# Oxygen afterglow: recombination coefficient and diffusion time from five density readings

## Problem

A discharge in O₂ at 300 K is switched off at $t=0$. Electrons and O₂⁺ ions then disappear by dissociative recombination, $e+\mathrm{O_2^+}\to\mathrm{O}+\mathrm{O}$, and by ambipolar diffusion to the walls. The table gives the volume-averaged electron density $n$. The readings are made for this exercise and rounded as data are.

| Reading | $t$ (ms) | $n$ (cm⁻³) |
|---|---|---|
| $n_0$ | 0 | 1.21 × 10¹⁰ |
| $n_1$ | 1.5 | 1.74 × 10⁹ |
| $n_2$ | 3 | 6.45 × 10⁸ |
| $n_3$ | 4.5 | 2.90 × 10⁸ |
| $n_4$ | 6 | 1.39 × 10⁸ |

Each density has an independent relative standard deviation $s=$ 1 %, rounding included. Errors in the times are set to zero.

The model rests on these premises:

- Electrons and O₂⁺ are the sole charged species, with equal densities. After $t=0$ there is no ionisation and no attachment.
- Electrons, ions and gas stay at 300 K and the gas density is constant. The recombination coefficient $\alpha$ and the diffusion time $\tau$ are therefore taken as constants.
- Diffusion removes the mean density at the rate $n/\tau$, and the mean of the squared density is replaced by the square of the mean.

The balance is then

$$\frac{dn}{dt}=-\frac{n}{\tau}-\alpha n^2 .$$

**(a)** Solve the balance and find its early and late forms. (5 marks)

**(b)** Express $\tau$ and $\alpha$ through three equally spaced readings. (5 marks)

**(c)** Evaluate both from $n_0,n_2,n_4$ and test the result on $n_1,n_3$. (4 marks)

**(d)** Derive the standard deviations of $\tau$ and $\alpha$, and the effect of a calibration error common to all densities. (7 marks)

**(e)** Find the density and time at which the two losses are equal, and the fraction of all electrons lost by recombination. Give the standard deviations of the density and the fraction. (5 marks)

**(f)** A candidate takes $\alpha$ from the slope of $1/n$ between the first two readings, and $1/\tau$ from the slope of $-\ln n$ between the last two. Find the sign of each error. (4 marks)

**(g)** Would three readings spaced by 0.5 ms from $t=0$ fix $\tau$ as well? (4 marks)

## Solution

### (a) The decay law

Put $y=1/n$. Then $dy/dt=-n^{-2}\,dn/dt$, and the balance becomes linear:

$$\frac{dy}{dt}=\frac{y}{\tau}+\alpha .$$

The sum $y+\alpha\tau$ therefore grows as $e^{t/\tau}$. With $y_0=1/n_0$,

$$y(t)=(y_0+\alpha\tau)\,e^{t/\tau}-\alpha\tau .$$

Inverting this and multiplying numerator and denominator by $n_0e^{-t/\tau}$ gives

$$n(t)=\frac{n_0\,e^{-t/\tau}}{1+\beta\,(1-e^{-t/\tau})},\qquad \beta=\alpha\tau n_0 .$$

The number $\beta$ is the ratio of the recombination rate $\alpha n_0^2$ to the diffusion rate $n_0/\tau$ at $t=0$.

**Early form.** For $t\ll\tau$, expansion to first order in $t/\tau$ gives

$$\frac1n\simeq\frac1{n_0}+\left(\alpha+\frac{1}{n_0\tau}\right)t=\frac1{n_0}+\alpha\left(1+\frac1\beta\right)t .$$

The reciprocal density starts as a straight line. Its slope tends to $\alpha$ when $\beta\gg1$.

**Late form.** For $t\gg\tau$ the exponential in the denominator vanishes, and

$$n\simeq\frac{n_0}{1+\beta}\,e^{-t/\tau}.$$

Now $\ln n$ is a straight line of slope $-1/\tau$. Extrapolated back to $t=0$, this line gives $n_0/(1+\beta)$, which is lower than $n_0$ because of the earlier recombination.

### (b) Inversion

Let $\Delta$ be the spacing of the readings $n_0,n_2,n_4$, and write

$$q=e^{\Delta/\tau},\qquad B=\alpha\tau,\qquad A=y_0+B .$$

The solution for $y$ gives

$$y_0=A-B,\qquad y_2=Aq-B,\qquad y_4=Aq^2-B .$$

Differences remove $B$: $y_2-y_0=A(q-1)$ and $y_4-y_2=Aq(q-1)$. Their ratio is

$$q=\frac{y_4-y_2}{y_2-y_0},\qquad \tau=\frac{\Delta}{\ln q}.$$

To obtain $B$, form two further combinations:

$$y_0+y_4-2y_2=A(q-1)^2,\qquad y_2^2-y_0y_4=AB(q-1)^2 .$$

Hence

$$B=\frac{y_2^2-y_0y_4}{y_0+y_4-2y_2},\qquad \alpha=\frac{B}{\tau}.$$

Positive $\tau$ and $\alpha$ require $y_4-y_2>y_2-y_0>0$ and $y_2^2>y_0y_4$. The first condition says that $1/n$ rises and bends upwards. The second is equivalent to $n_2^2<n_0n_4$, so that $\ln n$ falls less in the second interval than in the first.

### (c) Values and test

The reciprocals of the three readings are

- $y_0=$ 8.26 × 10⁻¹¹ cm³,
- $y_2=$ 1.55 × 10⁻⁹ cm³,
- $y_4=$ 7.19 × 10⁻⁹ cm³.

Both conditions of part (b) are met. With $\Delta=$ 3 ms the formulas give

- $q=$ 3.85,
- $B=$ 4.33 × 10⁻¹⁰ cm³,
- $\tau=$ 2.23 ms,
- $\alpha=$ 1.94 × 10⁻⁷ cm³ s⁻¹,
- $\beta=$ 5.24.

Three readings determine the three quantities $n_0,\tau,\alpha$, so the curve passes through them and they cannot test the model. The other two readings can:

| $t$ (ms) | Calculated $n$ (cm⁻³) | Reading (cm⁻³) | Calculated/reading − 1 (%) |
|---|---|---|---|
| 1.5 | 1.73 × 10⁹ | 1.74 × 10⁹ | −0.63 |
| 4.5 | 2.89 × 10⁸ | 2.90 × 10⁸ | −0.24 |

Both deviations are smaller than the standard deviation of a single reading. The unused readings thus agree with the model within their stated errors.

### (d) How errors carry through

Let $\varepsilon_i=\delta n_i/n_i$. To first order $\delta y_i=-y_i\varepsilon_i$.

**Diffusion time.** Differentiating the logarithm of $q$ gives

$$\delta\ln q=\frac{\delta y_4-\delta y_2}{y_4-y_2}-\frac{\delta y_2-\delta y_0}{y_2-y_0}.$$

Since $\tau=\Delta/\ln q$, the relative error is $\delta\tau/\tau=-\delta\ln q/\ln q$. Define the gains $a_i=\partial\ln\tau/\partial\ln y_i$. Then

$$a_0=-\frac{1}{\ln q}\,\frac{y_0}{y_2-y_0},\qquad a_4=-\frac{1}{\ln q}\,\frac{y_4}{y_4-y_2},$$

$$a_2=\frac{y_2}{\ln q}\left(\frac1{y_2-y_0}+\frac1{y_4-y_2}\right).$$

**The product $B=\alpha\tau$.** Differentiate $B\,(y_0+y_4-2y_2)=y_2^2-y_0y_4$ and collect terms:

$$A(q-1)^2\,\delta B=-(y_4+B)\,\delta y_0+2(y_2+B)\,\delta y_2-(y_0+B)\,\delta y_4 .$$

The brackets equal $Aq^2$, $Aq$ and $A$, so $A$ cancels:

$$\delta B=\frac{-q^2\,\delta y_0+2q\,\delta y_2-\delta y_4}{(q-1)^2}.$$

The gains $b_i=\partial\ln B/\partial\ln y_i$ are therefore

$$(b_0,b_2,b_4)=\frac{(-q^2y_0,\;2q\,y_2,\;-y_4)}{B(q-1)^2}.$$

**Recombination coefficient.** From $\ln\alpha=\ln B-\ln\tau$ its gains are $g_i=b_i-a_i$.

| Reading | $a_i$ (for $\tau$) | $b_i$ (for $\alpha\tau$) | $g_i$ (for $\alpha$) |
|---|---|---|---|
| $n_0$ | −0.0418 | −0.348 | −0.307 |
| $n_2$ | 0.988 | 3.40 | 2.41 |
| $n_4$ | −0.946 | −2.05 | −1.10 |

The middle reading has the largest gain for both $\tau$ and $\alpha$.

Independent errors add in quadrature:

$$\frac{\sigma_\tau}{\tau}=s\sqrt{\textstyle\sum a_i^2},\qquad \frac{\sigma_\alpha}{\alpha}=s\sqrt{\textstyle\sum g_i^2}.$$

These are 1.37 % and 2.67 %. The results are

- $\tau=$ 2.23 ms, with standard deviation 0.030 ms;
- $\alpha=$ 1.94 × 10⁻⁷ cm³ s⁻¹, with standard deviation 5.2 × 10⁻⁹ cm³ s⁻¹.

**Correlation.** The two results share the same readings. Their correlation coefficient is

$$\rho=\frac{\sum a_ig_i}{\sqrt{\sum a_i^2\,\sum g_i^2}},$$

which is 0.942. A reading error that raises $\tau$ and $\alpha$ together enters their product twice. The relative standard deviation of $\alpha\tau$ is accordingly $s\sqrt{\sum b_i^2}=$ 3.99 %, whereas adding the separate errors of $\tau$ and $\alpha$ in quadrature would give 3.00 %.

**Common calibration error.** Let every density carry the same relative error $\varepsilon$. From the formulas above, $\sum a_i=0$ and $\sum b_i=1$, so $\sum g_i=1$. Hence

$$\frac{\delta\tau}{\tau}=0,\qquad \frac{\delta\alpha}{\alpha}=-\varepsilon .$$

The balance shows the same thing: replacing $n$ by $cn$ and $\alpha$ by $\alpha/c$ leaves it unchanged. A calibration error therefore passes in full into $\alpha$, with opposite sign, and leaves $\tau$ untouched.

### (e) Crossover and share of recombination

The losses $n/\tau$ and $\alpha n^2$ are equal at

$$n_c=\frac1{\alpha\tau}=\frac1B .$$

This gives $n_c=$ 2.31 × 10⁹ cm⁻³. A reciprocal has the same relative error as the quantity itself, so the relative standard deviation of $n_c$ is 3.99 %, the correlated value of part (d).

At the crossover $y=B$, hence $Ae^{t_c/\tau}=2B$. Since $A=(1+\beta)/n_0$ and $B=\beta/n_0$,

$$t_c=\tau\ln\frac{2\beta}{1+\beta}.$$

The time is positive when $\beta>1$. Here $t_c=$ 1.16 ms, which lies before the reading $n_1$.

The density leaves the early form within the first few milliseconds and approaches the late form from above; at $t_c$ it lies clearly between the two. The plot shows the full decay law, both limiting forms of part (a) and the five readings, with $n_0=$ 1.21 × 10¹⁰ cm⁻³, $\tau=$ 2.23 ms and $\alpha=$ 1.94 × 10⁻⁷ cm³ s⁻¹ held fixed.

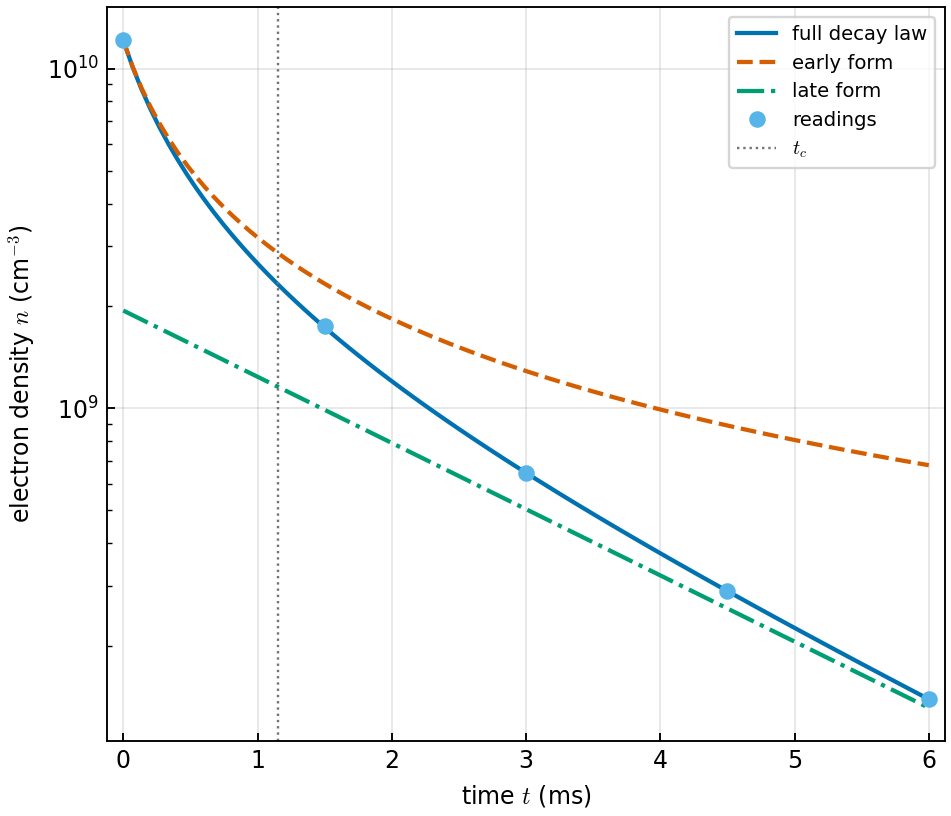

The fraction $w$ of the initial electrons that reaches the walls is the time integral of $n/\tau$, divided by $n_0$. With $u=e^{-t/\tau}$ and $dt/\tau=-du/u$,

$$w=\int_0^1\frac{du}{1+\beta(1-u)}=\frac{\ln(1+\beta)}{\beta}.$$

The density tends to zero at long times, so every electron is lost by one of the two processes. The recombined fraction is $r=1-w=$ 0.651.

For its error, note that $\beta=B/y_0$. Its gains are $b_0-1$, $b_2$ and $b_4$, so

$$\frac{\sigma_\beta}{\beta}=s\sqrt{(b_0-1)^2+b_2^2+b_4^2},$$

or 4.19 %. Differentiation of $\ln w$ gives

$$\frac{\delta w}{w}=\left[\frac{\beta}{(1+\beta)\ln(1+\beta)}-1\right]\frac{\delta\beta}{\beta}.$$

The absolute errors of $r$ and $w$ are equal in size, and $\sigma_r=$ 0.0079.

### (f) The two straight-line readings

**Slope of $1/n$.** The linear equation of part (a), averaged over the first interval, gives

$$\frac{y_1-y_0}{t_1}=\alpha+\frac{\langle y\rangle}{\tau}>\alpha .$$

The candidate's coefficient is too large, because diffusion loss is counted as recombination. The data give 3.28 × 10⁻⁷ cm³ s⁻¹, which is 1.69 times the value found in part (c).

**Slope of $\ln n$.** Dividing the balance by $-n$ and averaging over the last interval gives

$$\frac{\ln(n_3/n_4)}{t_4-t_3}=\frac1\tau+\alpha\langle n\rangle>\frac1\tau .$$

The candidate's $1/\tau$ is too large, and the time $\tau'$ obtained from it is too short. The data give $\tau'=$ 2.04 ms, a shortfall of 0.19 ms from part (c).

The random error of this slope follows from two independent readings:

$$\frac{\sigma_{\tau'}}{\tau'}=\frac{\sqrt2\,s}{\ln(n_3/n_4)} .$$

It corresponds to 0.039 ms. The shortfall is larger than this standard deviation. Averaging repeated decays reduces the random part and leaves the term $\alpha\langle n\rangle$ in place.

### (g) Closely spaced readings

Let $x=\Delta/\tau$. As $x\to0$, the three reciprocals approach $y_0$, both differences approach $Ax=(1+\beta)y_0x$, and $\ln q=x$. The gains for $\tau$ become

$$(a_0,a_2,a_4)\to\frac{(-1,\,2,\,-1)}{(1+\beta)\,x^2},\qquad \frac{\sigma_\tau}{\tau}\to\frac{\sqrt6\,s}{(1+\beta)\,x^2}.$$

In this limit, halving the spacing multiplies the error by four. The reason is that $\tau$ is read from the curvature of $1/n$, a second difference that shrinks as $x^2$ while the reading errors stay the same.

For the proposed spacing, take the parameters of part (c), calculate the three reciprocals from the decay law and insert them in the full gains of part (d). With the same $s$, the first-order relative standard deviation of $\tau$ is 16.9 %, compared with 1.37 % for the spacing of 3 ms. The answer is no: the short series determines $\tau$ less well by a factor of 12.